# Electron-number fluctuations from missing entropy

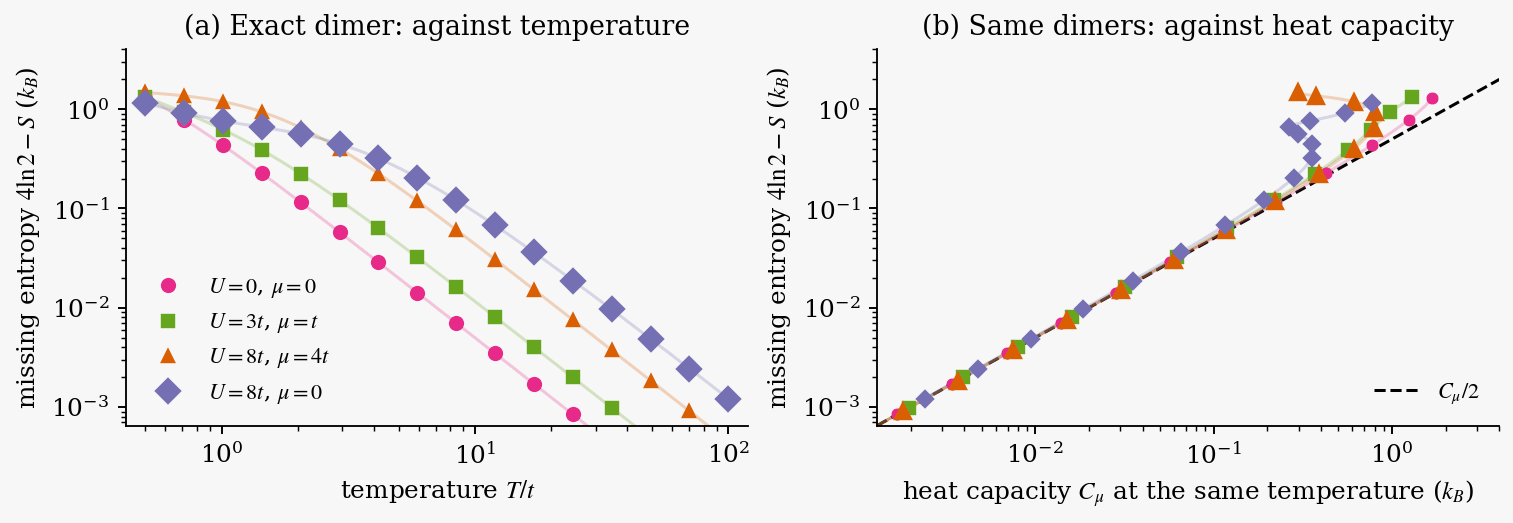

How strongly does the electron number of a two-site Hubbard molecule fluctuate when it is very hot? One could count the electrons again and again. Here the answer comes from entropy alone, using exact results for hopping $t$, on-site repulsion $U$ and chemical potential $\mu$ (with $k_B=1$).

**Readings.** In panel (a), find the lowest visible orange triangle and the purple diamond straight above it. Both have $U=8t$; only $\mu$ differs.

- temperature: $T\approx 70t$, to 2%
- triangle ($\mu=4t$): $0.9\times10^{-3}$, to 5%
- diamond ($\mu=0$): $2.4\times10^{-3}$, to 5%

**From entropy to energy spread.** The heat capacity at fixed $\mu$ is $C_\mu=\mathrm{Var}(K)/T^2$, where $K=H-\mu N$, $H$ is the Hamiltonian and $N$ the electron number. When the molecule is hot enough for the variance to have settled, $C_\mu$ falls as $1/T^2$. The entropy still missing from its limit $4\ln2$ is then

$$\int_T^\infty \frac{C_\mu(T')}{T'}\,dT'=\frac{C_\mu}{2}=\frac{\mathrm{Var}(K)}{2T^2}.$$

Panel (b) tests this: at the two heights just read, both symbols lie on the dashed line.

**From energy spread to number.** For $\mu=4t=U/2$, exchanging electrons and holes leaves $K$ unchanged up to a constant but turns $N$ into $4-N$. With all 16 states equally likely, $K$ and $N$ are therefore uncorrelated. Going to $\mu=0$ adds $4tN$ to this $K$, so the variance grows by exactly $16t^2\,\mathrm{Var}(N)$. The diamond's variance is the triangle's plus this term, and subtracting the two readings leaves the term alone:

$$\mathrm{Var}(N)\approx\frac{2T^2}{16t^2}\,(2.4-0.9)\times10^{-3}=\frac{2\times4900}{16}\times1.5\times10^{-3}\approx0.92.$$

**Uncertainty.** The two heights contribute $0.12$ and $0.045$ (in units of $10^{-3}$), together $0.13$, or about 9% of the difference. The temperature enters squared and adds 4%. Combined in quadrature,

$$\mathrm{Var}(N)=0.92\pm0.09.$$

**The count.** At infinite temperature the molecule has four independent spin-orbitals, each filled half the time. Each contributes $\tfrac12\times\tfrac12$, so $\mathrm{Var}(N)=1$. The entropy estimate agrees within its reading error.

**How far down in temperature?** Repeat the sum with the triangle and diamond near $T=17t$. The result now falls short of 1 by more than the reading error. At $\mu=0$, states with many electrons cost up to $2U=16t$, which is comparable with this temperature. They are already underpopulated, so the diamond's missing entropy is smaller than the infinite-temperature variance would give. The thermal route to the number fluctuations needs $T$ well above that cost.